Proton displacement plateau on a broken hydroxyl chain

Premises

(a) Sites lie on an infinite straight line with spacing a. Each is available with probability p and capped with probability q = 1 − p, independently of all others, with 0 < p < 1. The pattern does not change in time.

(b) One proton occupies an available site. It hops to each available nearest neighbour at the rate Γ, without memory of earlier hops. Γ counts one direction, so a site with two available neighbours is left at the total rate 2Γ. The proton neither lands on a cap nor jumps over one.

(c) All available sites are equally likely starts. On the infinite chain this means that the starting site is required to be available, while the other sites are drawn according to (a).

The mean square displacement M(t) is the average of [x(t) − x(0)]² over hop histories and cap patterns, where x is the position of the proton. A segment is a run of available sites with a cap at each end. By (b), the proton stays in the segment in which it starts.

Problem 1. The segment around the start

Find the probability wₙ that the start lies in a segment of n sites, and the moments ⟨n⟩, ⟨n²⟩ and ⟨n⁴⟩ of this distribution.

Solution

Counting outward. The probability of meeting l available sites to the left of the start and then a cap is pˡq. The probability of meeting r available sites to the right and then a cap is pʳq. The two sides are independent, and n = l + r + 1. For given n there are n pairs (l, r), each with probability q²pⁿ⁻¹, so

wₙ = n q² pⁿ⁻¹, n = 1, 2, 3, …  (1)

Because these pairs are equally probable, the start is uniformly distributed over the n sites of its segment.

Where the factor n comes from. Read from its left end, a segment continues with probability p at each step and ends with probability q. The fraction of segments that have n sites is therefore fₙ = q pⁿ⁻¹, with mean 1/q. A segment of n sites offers n starts, and weighting fₙ by n and dividing by that mean returns (1).

The sums. Define Sₛ as the sum of nˢpⁿ⁻¹ over n ≥ 1. The geometric series gives S₀ = 1/q. A power series may be differentiated term by term inside its radius of convergence, so Sₛ₊₁ = d(pSₛ)/dp. Repeated use gives

S₁ = 1/q²,
S₂ = (1 + p)/q³,
S₃ = (1 + 4p + p²)/q⁴,
S₄ = (1 + 11p + 11p² + p³)/q⁵,
S₅ = (1 + 26p + 66p² + 26p³ + p⁴)/q⁶.  (2)

The weights add up to q²S₁ = 1, so the segment is finite with probability one. Its moments are ⟨nˢ⟩ = q²Sₛ₊₁:

⟨n⟩ = (1 + p)/q,
⟨n²⟩ = (1 + 4p + p²)/q²,
⟨n⁴⟩ = (1 + 26p + 66p² + 26p³ + p⁴)/q⁴.  (3)

Problem 2. Motion between two caps

Solve the master equation on a segment of n sites. Show that the proton ends up uniformly distributed, whatever its start.

Solution

What a cap does to the equation. Number the sites j = 1, …, n, and let Pⱼ be the probability of finding the proton on site j. Balancing gain and loss gives

dP/dt = −ΓLP, with (LP)ⱼ = 2Pⱼ − Pⱼ₋₁ − Pⱼ₊₁.  (4)

At the ends we set P₀ = P₁ and Pₙ₊₁ = Pₙ. These two auxiliary values make the net flow toward each cap vanish, so that an end site exchanges probability with its single available neighbour. For n = 1 they give L = 0, and the proton stays put.

Why the motion settles. Write u·v for the sum of uⱼvⱼ over the segment. Summation by parts gives

u·Lv = Σⱼ (uⱼ₊₁ − uⱼ)(vⱼ₊₁ − vⱼ), j = 1, …, n − 1.  (5)

Thus L is symmetric, and u·Lu is a sum of squares that is positive unless u is constant. The constant vector v₀(j) = 1/√n has eigenvalue zero, and every other mode decays.

The decaying modes. Insert cos[2φ(j − ½)] in (4). The addition theorem for cosines gives the eigenvalue 2 − 2cos 2φ = 4 sin²φ. The left end condition holds for any φ, and the right one holds when sin 2nφ = 0. The normalised modes and their decay rates are

vₖ(j) = √(2/n) cos[2φₖ(j − ½)],
λₖ = 4Γ sin²φₖ, φₖ = kπ/(2n), k = 1, …, n − 1.  (6)

The eigenvalues are distinct, so these modes and v₀ form an orthonormal basis. Expanding a start on site i in this basis gives the probability of being on site j at time t:

G(j, t | i) = 1/n + Σₖ vₖ(j) vₖ(i) exp(−λₖt).  (7)

All λₖ are positive, and hence G tends to 1/n for every i and j.

Which part needs equal rates. Suppose that each bond j has its own positive rate Γⱼ, the same in both directions. The quadratic form of the rate matrix becomes Σⱼ Γⱼ(uⱼ₊₁ − uⱼ)², which is still positive unless u is constant. The limit 1/n therefore survives. Equal rates enter in the explicit modes (6).

Problem 3. The plateau of one segment

Let Mₙ(t) be the mean square displacement for starts distributed uniformly over a segment of n sites. Find its long-time limit.

Solution

Measure from the middle. Put yⱼ = j − (n + 1)/2, so that the yⱼ add up to zero. The mean of j² over the segment is (n + 1)(2n + 1)/6, and the variance of a uniformly distributed site index is

σ² = (n + 1)(2n + 1)/6 − (n + 1)²/4 = (n² − 1)/12.

For a fixed start i, the final site j is uniformly distributed by Problem 2. In the average of (yⱼ − yᵢ)² over j the cross term vanishes, which leaves the mean square displacement a²(σ² + yᵢ²).

Why the variance appears twice. Averaging yᵢ² over the starts gives a second σ². A displacement is the difference of two positions, and at long times these are independent, with equal variances. Hence

Mₙ(∞) = 2a²σ² = a²(n² − 1)/6.  (8)

For n = 1 this is zero. For n = 2 it is a²/2, as required for a proton that is found on its start or one spacing away with equal probability.

Problem 4. The plateau of the broken chain

Find M∞, the limit of M(t) for t → ∞. Determine how the answer changes if the average is taken differently.

Solution

Taking the limit inside the sum. By Problem 1, M(t) = Σₙ wₙMₙ(t). No displacement within a segment exceeds (n − 1)a, so Mₙ(t) ≤ a²n² at all times. The weighted sum of these bounds is a²⟨n²⟩, which is finite by (3). The dominated convergence theorem then allows the limit to be taken term by term:

M∞ = a²(⟨n²⟩ − 1)/6.

Over the common denominator q², the numerator of ⟨n²⟩ − 1 is 1 + 4p + p² − (1 − p)² = 6p. The result is

M∞ = a² p/(1 − p)².  (9)

The rate Γ has dropped out. By the last comment of Problem 2, (9) also holds for unequal positive bond rates, provided each is the same in both directions.

The two ends of the range. To first order in p, M∞ = a²p. This is the contribution of two-site segments, whose weight is 2p to that order and whose plateau is a²/2. For q → 0 the product q²M∞ tends to a², so the root mean square displacement grows as a/q.

Counting segments instead of starts. With the weights fₙ, the mean of n² is qS₂ = (1 + p)/q². Equation (8) then averages to a²p(3 − p)/(6q²), which is (9) multiplied by (3 − p)/6. This factor lies between 1/3 and 1/2.

Counting capped starts. If the start is drawn from all sites and a capped start is assigned zero displacement, the average is pM∞. Premise (c) is what fixes the single power of p in (9).

Using the mean length. Equation (3) gives ⟨n⟩² − 1 = 4p/q², so (9) can be written

M∞ = a²(⟨n⟩² − 1)/4.  (10)

Putting ⟨n⟩ in place of n in (8) would give two thirds of this. The remaining third comes from the spread of segment lengths, ⟨n²⟩ − ⟨n⟩² = 2p/q².

Problem 5. The rise toward the plateau

Find Mₙ(t) at all times for equal rates Γ. Obtain the initial slope of M(t) and the time t₀ at which the initial tangent reaches M∞.

Solution

Reduction to overlaps. By definition, Mₙ(t) is (a²/n) times the sum of (yⱼ − yᵢ)²G(j, t | i) over i and j. Since G is symmetric and sums to one over either index, each of the two squared terms contributes a²σ². By (7), the cross term contributes −(2a²/n) Σₖ bₖ² exp(−λₖt), where bₖ = y·vₖ. The vector y has no component along v₀, so Σₖ bₖ² = y·y = nσ². Together these give

Mₙ(t) = (2a²/n) Σₖ bₖ² [1 − exp(−λₖt)].  (11)

The overlaps without a trigonometric sum. Every difference yⱼ₊₁ − yⱼ equals 1, so the sum in (5) telescopes to y·Lvₖ = vₖ(n) − vₖ(1). The left side equals 4bₖ sin²φₖ. By (6), the right side equals √(2/n) [(−1)ᵏ − 1] cos φₖ. Thus bₖ vanishes for even k, and bₖ² = cos²φₖ/(2n sin⁴φₖ) for odd k. With the sum running over odd k below n,

Mₙ(t) = (a²/n²) Σₖ (cos²φₖ/sin⁴φₖ) [1 − exp(−λₖt)].  (12)

Each term increases with time and is concave. The same holds for their weighted sum M(t), which therefore approaches M∞ from below.

The initial slope. Differentiating (11) at t = 0 gives (2a²Γ/n) y·Ly. By (5), y·Ly = n − 1, the number of bonds in the segment. The slopes 2Γa²(n − 1)/n are bounded by 2Γa², so they may be averaged term by term. Since ⟨1/n⟩ = q²S₀ = q, the average slope is 2pΓa². It agrees with a direct count: the start has on average 2p available neighbours, and each is reached at the rate Γ with a squared step a². Dividing (9) by this slope gives

t₀ = 1/(2Γq²).  (13)

By concavity, M(t) lies below both the tangent 2pΓa²t and the plateau M∞.

Problem 6. The mean time of approach

Define the remaining fraction Δ(t) = 1 − M(t)/M∞, and let τ be its integral over t from 0 to ∞. Find τ, decide whether Δ is a single exponential, and bound Δ at a given time.

Solution

A linear equation replaces the mode sum. Let Iₙ be the time integral of Mₙ(∞) − Mₙ(t). By (11),

Iₙ = (2a²/n) Σₖ bₖ²/λₖ = 2a² (y·u)/(nΓ),

where u = Σₖ bₖvₖ/(4 sin²φₖ) solves Lu = y. Add the first j rows of this equation. The left side telescopes to uⱼ − uⱼ₊₁, and the right side is −j(n − j)/2. Hence uⱼ₊₁ − uⱼ = j(n − j)/2. Equation (5) and the sums of the second, third and fourth powers of the integers give

y·u = u·Lu = ¼ Σⱼ j²(n − j)² = (n⁵ − n)/120,

and therefore

Iₙ = a²(n⁴ − 1)/(60Γ).  (14)

Averaging over segments. The integrands are non-negative, so the sum over n and the time integral may be interchanged. By (3), the numerator of ⟨n⁴⟩ − 1 over q⁴ is 30p + 60p² + 30p³ = 30p(1 + p)². The mean of Iₙ is thus a²p(1 + p)²/(2Γq⁴). Dividing by (9) gives

τ = (1 + p)²/(2Γq²) = ⟨n⟩²/(2Γ).  (15)

For p → 0 this tends to 1/(2Γ), the decay time of the single decaying mode of a two-site segment.

Why there are two times. A single exponential with the initial slope of Δ would have τ = t₀. Equations (13) and (15) give τ/t₀ = (1 + p)² > 1, so Δ is not a single exponential. Moreover, Δ contains with positive weight the rate λ₁ = 4Γ sin²[π/(2n)] for every n ≥ 2. These rates come arbitrarily close to zero, so Δ decays more slowly than any one exponential at long times.

How long to wait. By (12), Δ is a sum of terms A exp(−λt) with positive amplitudes A, and τ is the sum of the quotients A/λ. The function z exp(−z) has its maximum 1/e at z = 1, where e is the base of the natural logarithm. Each term is therefore at most A/(eλt), and

Δ(t) ≤ τ/(et).  (16)

A waiting time τ/(eδ) is sufficient to bring M(t) within a fraction δ of its plateau.

Problem 7. From the plateau back to the caps

Express q through the plateau. Then replace premise (a) by a regular pattern with the same capped fraction, and compare the plateaus.

Solution

The inversion. Put R = M∞/a². Equation (9) becomes Rq² + q − 1 = 0. The product of its roots is −1/R, so one root is positive:

q = 2/[1 + √(1 + 4R)].  (17)

For every R > 0 this lies between 0 and 1. By (10), the square root in the denominator is ⟨n⟩.

What independence contributes. Let every m-th site be capped, with an integer m ≥ 3, so that the capped fraction is 1/m. Every segment now has m − 1 sites, and (8) gives

M∞(regular) = a² m(m − 2)/6.  (18)

Independent caps with q = 1/m give a²m(m − 1) by (9). Their plateau is larger by the factor 6(m − 1)/(m − 2), which exceeds 6. The capped fraction by itself therefore does not fix the plateau, and the use of (17) requires premise (a).

Problem 8. A hydroxyl row on ZnO (10-10) partly capped by ethylzinc

The (10-10) plane of the wurtzite lattice contains the direction [1-210] and the hexagonal axis, with repeat lengths a and c; a minus sign in these indices stands for a bar over the following digit. The compiled room-temperature values are a = 3.25 Å and c = 5.207 Å (arXiv:1206.3780).

Take the following model of the surface. Each a × c cell carries one hydroxyl site, and these sites form rows along [1-210] with spacing a. Diethylzinc caps single sites, independently and permanently, by the reaction

–OH + Zn(C₂H₅)₂ → –O–Zn–C₂H₅ + C₂H₆.

One excess proton moves among the uncapped hydroxyls of a row. Its position is that of the protonated site, whichever hydrogen nucleus is handed on. It neither passes an ethylzinc group nor changes rows. All hops between uncapped neighbours have the rate Γ = ν exp[−E/(kT)], where k now denotes Boltzmann's constant and T the temperature. The attempt frequency ν = 10¹³ s⁻¹ and the barrier E = 0.4 eV are assumed parameters. The lattice constants are held at the values above.

(i) Find the plateau for a capped fraction q = 0.25, and compare it with that of regularly spaced caps.
(ii) Find the times of approach at 300 K and 400 K for the same cap pattern.
(iii) Tabulate the results against the capped fraction.
(iv) Convert a hypothetical reading √M∞ = 2 nm into a number of caps per area.

Solution

(i) The size of the plateau. The model satisfies premises (a) and (b), and we choose the start by (c), with p = 0.750. By (3), the start lies in a segment of ⟨n⟩ = 7 sites on average, whereas the mean over segments is 1/q = 4 sites. A fraction w₁ = q² = 0.0625 of the starts lies between two caps and contributes no displacement. Equation (9) gives

M∞ = 12 a² = 1.27 nm², √M∞ = 1.13 nm.

Regular caps at the same coverage have m = 4. Equation (18) then gives 0.141 nm², smaller by a factor of 9. Neither plateau depends on ν or E.

(ii) The time needed. At 300 K the model rate is Γ = 1.91 × 10⁶ s⁻¹. Equations (13) and (15) give t₀ = 4.20 × 10⁻⁶ s and τ = 1.28 × 10⁻⁵ s. By (16), M(t) is within the fraction δ = 0.01 of its plateau at all times after 4.73 × 10⁻⁴ s.

At 400 K the rate is 9.12 × 10⁷ s⁻¹, and τ falls to 2.68 × 10⁻⁷ s. Time enters (12) through the product Γt, so heating compresses the whole curve along the time axis by the factor 47.9 and leaves its height unchanged. These times rest on the assumed ν and E and belong to the model.

(iii) The dependence on coverage. Equations (3), (9) and (15) give the following values, with τ taken at 300 K.

q | ⟨n⟩ | √M∞ (nm) | τ (s)
0.05 | 39 | 6.34 | 3.99 × 10⁻⁴
0.10 | 19 | 3.08 | 9.47 × 10⁻⁵
0.25 | 7 | 1.13 | 1.28 × 10⁻⁵
0.50 | 3 | 0.460 | 2.36 × 10⁻⁶

Since ⟨n⟩ = 2/q − 1 decreases with q, equations (10) and (15) show that additional caps both lower the plateau and shorten the mean time of approach.

(iv) The coverage from a reading. The reading corresponds to R = 37.9. Equation (17) gives q = 0.150, for which ⟨n⟩ = 12.3. With one site per cell of area ac, the density of caps is q/(ac). For independent, fixed caps that the proton cannot pass, and for symmetric hops along the row, the reading therefore corresponds to 0.885 ethylzinc groups per nm², whatever the values of ν and E.

The plateau falls as caps are added, and at equal coverage √M∞ is more than √6 times as large for independent caps as for regular ones. The curves show (9) and (18) for a = 3.25 Å, the latter drawn continuously through its values at q = 1/m. The reading of 2 nm meets the first curve at q = 0.150 but the second near m = 16, or q ≈ 0.062, so the inferred coverage depends strongly on premise (a).

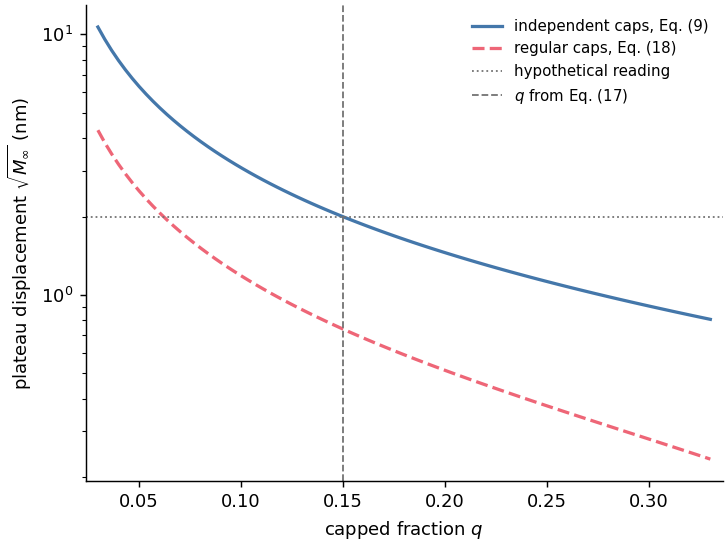

